# Inertial lift compared with drag on a touching sphere

## Premises and conventions

I treat a rigid, smooth sphere of radius $R$ that touches a plane wall $z=0$ and neither translates nor rotates. The liquid is Newtonian and incompressible, with density $\rho$, viscosity $\mu$ and $\nu=\mu/\rho$. It sticks to both surfaces and its flow is steady. Far from the sphere the velocity is $Gz$ along $x$, with $G>0$ unless I reverse the flow explicitly.

Drag $F_D$ is the fluid force along $+x$; lift $F_L$ is the fluid force along $+z$, away from the wall. Hydrostatic pressure is removed from $p$, so buoyancy is counted with the weight and not with the lift. The shear Reynolds number is built on the radius:

$$\mathrm{Re}=\frac{GR^2}{\nu}.$$

I use two theorems for this geometry.

- **O'Neill, Stokes flow ($\mathrm{Re}\to0$).** The drag is $F_D=6\pi f_D\,\mu GR^2$ with $f_D=1.7009$. The torque about the sphere's centre is $T=4\pi f_T\,\mu GR^3$ with $f_T=0.944$, in the sense of forward rolling.
- **Leighton and Acrivos, leading inertial lift for $\mathrm{Re}\to0$.** The lift is $F_L=C_L\,\rho G^2R^4$ with $C_L=9.22$.

## Why the two forces scale differently

I measure length in $R$, velocity in $GR$ and pressure in $\mu G$. The inertial term of the momentum equation then carries the factor $\rho G^2R$ and the viscous term the factor $\mu G/R$. Dividing by the latter gives

$$\mathrm{Re}\,(\tilde{\mathbf u}\cdot\tilde\nabla)\tilde{\mathbf u}=-\tilde\nabla\tilde p+\tilde\nabla^2\tilde{\mathbf u}.$$

The boundary conditions contain no further parameter. Stress has the unit $\mu G$ and area the unit $R^2$, so each force component is $\mu GR^2$ times a function of $\mathrm{Re}$.

At $\mathrm{Re}=0$ the lift vanishes, by two observations:

1. The Stokes equations are linear and their solution is unique. Replacing $G$ by $-G$ reverses the velocity and the stress, hence $F_L(-G)=-F_L(G)$.
2. The reflection $x\to-x$ maps the sphere and the wall onto themselves and turns the shear $G$ into $-G$. It leaves the $z$ component of force unchanged, hence $F_L(-G)=F_L(G)$.

Together these give $F_L=0$. The reflection reverses the $x$ component, so the same argument does not remove the drag.

The lift therefore starts with the inertial correction. A contribution of first order in $\mathrm{Re}$ has the form

$$F_L=\mu GR^2\,C_L\,\mathrm{Re}=C_L\,\rho G^2R^4 .$$

The viscosity has cancelled. The Leighton–Acrivos theorem establishes this leading term and supplies its coefficient.

## The ratio

With $C_D=6\pi f_D=32.1$, division of the two leading forces gives

$$\frac{F_L}{F_D}=\frac{C_L\,\rho G^2R^4}{C_D\,\mu GR^2}=k\,\frac{GR^2}{\nu},\qquad k=\frac{C_L}{6\pi f_D}=0.288.$$

This is the leading term for $\mathrm{Re}\to0$. At fixed $\nu$ it is proportional to $G$ and to $R^2$. A small radius alone thus does not make the lift small beside the drag; the product $GR^2$ decides. If I accept a lift of at most a fraction $\varphi$ of the drag, the leading-order condition is

$$G\le G_\varphi=\frac{\varphi\,\nu}{kR^2}.$$

## What the ratio means for removal

A force ratio does not yet compare lifting with adhesion, so I add a contact model. The sphere rests on a rigid circular contact of radius $a\ll R$. I neglect the effect of this contact on the flow and on the height $R$ of the centre. A normal holding force of maximum $P$, with the buoyant weight included, acts along the sphere's vertical axis.

Direct lifting requires

$$F_L>P.$$

Tilting about the downstream contact edge requires the moments about that edge to satisfy

$$F_DR+T+F_La>Pa.$$

The drag has lever arm $R$. The lift and the holding force both have lever arm $a$. The torque $T$ acts in the same sense as the drag moment.

Suppose that the lifting condition holds. Then $F_La>Pa$, and since $F_DR+T>0$, the tilting condition holds as well. On increasing the shear from zero, the tilting threshold is therefore reached before the lifting threshold, whatever the value of $P>0$.

At the tilting threshold, $P$ equals

$$P_t=F_L+\frac{F_DR+T}{a}.$$

The lift then supplies the following fraction of the force needed for direct lifting:

$$\frac{F_L}{P_t}=\frac{X}{1+X},\qquad X=\frac{F_La}{F_DR+T}=\frac aR\,\frac{C_L}{6\pi f_D+4\pi f_T}\,\mathrm{Re}.$$

Both $a/R$ and $\mathrm{Re}$ are small under the premises, so this fraction is small too. In this model, that is the precise sense in which direct lifting is unimportant.

## Shear rate below a wall jet

For the setting I need $G$. I take a steady, laminar, plane wall jet with no pressure gradient, described by the boundary-layer equation

$$u\,\partial_xu+w\,\partial_zu=\nu\,\partial_z^2u.$$

Here $u$ and $w$ are the velocities along $x$ and $z$. I use the self-similar stream function, with $u=\partial_z\psi$ and $w=-\partial_x\psi$:

$$\psi=4\nu B\,x^{1/4}f(\eta),\qquad \eta=Bz\,x^{-3/4}.$$

Substitution makes every term proportional to $x^{-2}$ and leaves

$$f'''+ff''+2f'^2=0,\qquad f(0)=f'(0)=0,\quad f'(\infty)=0.$$

The choice of $B$ allows $f(\infty)=1$. Multiplying the equation by $f$ makes it the derivative of

$$ff''-\tfrac12f'^2+f^2f'=0,$$

where the constant is zero because of the wall conditions. Division by $f^{3/2}$ gives another total derivative, so

$$f'f^{-1/2}+\tfrac23f^{3/2}=\tfrac23 .$$

The constant follows from $f\to1$ and $f'\to0$ far from the wall. With $f=g^2$ this becomes

$$g'=\frac{1-g^3}{3},\qquad f'=\frac23\,g(1-g^3),\qquad f''=\frac29(1-4g^3)(1-g^3).$$

At the wall $g=0$ and $f''(0)=2/9$. The velocity peaks where $g_m^3=1/4$, with $f'_m=g_m/2$. Its position follows by integrating $d\eta=3\,dg/(1-g^3)$:

$$\eta_m=3\int_0^{g_m}\frac{dg}{1-g^3}=3g_m\sum_{n=0}^{\infty}\frac{1}{4^n(3n+1)} .$$

Let $U_m$ be the peak velocity and $z_m$ its height at the particle's station. Since $u/U_m=f'/f'_m$ and $z/z_m=\eta/\eta_m$, the wall shear rate is

$$G=\frac{U_m}{z_m}\,\frac{f''(0)\,\eta_m}{f'_m}=K\,\frac{U_m}{z_m},\qquad K=\frac43\sum_{n=0}^{\infty}\frac{1}{4^n(3n+1)}=1.43.$$

I can also bound the departure from linear shear over the sphere's height. The profile gives

$$\frac{u}{Gz}=\frac{3g(1-g^3)}{\eta}.$$

The integral for $\eta$ satisfies $3g\le\eta\le3g/(1-g^3)$. Hence $(1-g^3)^2\le u/(Gz)\le1$, and

$$0\le1-\frac{u}{Gz}\le2g^3\le2\left(\frac{\eta}{3}\right)^3.$$

The last bound grows with height, so its value at $z=2R$ covers the whole sphere. For the force calculation I replace the local jet by the unbounded linear shear with this $G$.

## Numerical illustration

The sphere has $R=500$ nm and stands for a polystyrene particle; no material property of polystyrene enters. For the water jet I use a model liquid with assumed density 1000 kg/m³ and assumed viscosity 0.001 Pa s. The assumed peak velocity is 5 m/s at an assumed height of 0.05 mm. The contact radius is assumed to be 25 nm.

The calculation proceeds as follows.

1. The wall shear rate is $G=KU_m/z_m=1.43 \times 10^{5}$ s⁻¹. Over the sphere's height the profile departs from linear shear by a fraction of at most 4.9 × 10⁻⁶.
2. The shear Reynolds number is $\mathrm{Re}=GR^2/\nu=0.0358$.
3. The forces are

| Quantity | Value |
|---|---|
| Drag $F_D$ | 1.15 × 10⁻⁹ N |
| Lift $F_L$ | 1.18 × 10⁻¹¹ N |
| Ratio $F_L/F_D$ | 0.0103 |

4. For a tolerated lift-to-drag fraction $\varphi=0.05$, the limiting shear rate is $G_\varphi=6.95 \times 10^{5}$ s⁻¹. The model jet lies below it.
5. This flow reaches the tilting threshold for a holding force $P_t=3.14 \times 10^{-8}$ N. Direct lifting at the same shear rate would require a holding force below 1.18 × 10⁻¹¹ N. The lift is thus a fraction 3.75 × 10⁻⁴ of the holding force at the tilting threshold.

For this model sphere and jet, the hydrodynamic load acts on the contact mainly through the drag moment and the torque, with direct lift contributing the small fraction just calculated.

The lift stays far below both the drag and the holding force $P_t$ at the tilting threshold throughout the plotted range of shear rates, although it rises more steeply than either. The three leading-order forces are drawn against $G$ for fixed $R=500$ nm, $a=25$ nm, $\rho=1000$ kg/m³ and $\mu=0.001$ Pa s, and the vertical line marks the shear rate of the model jet.

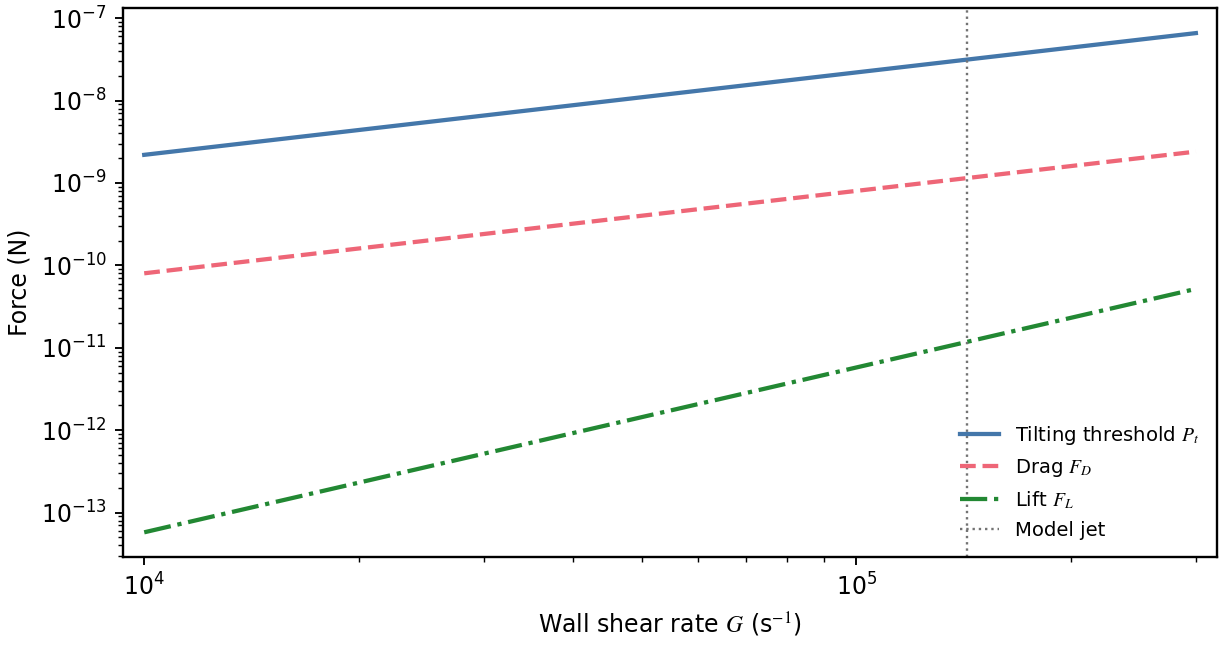

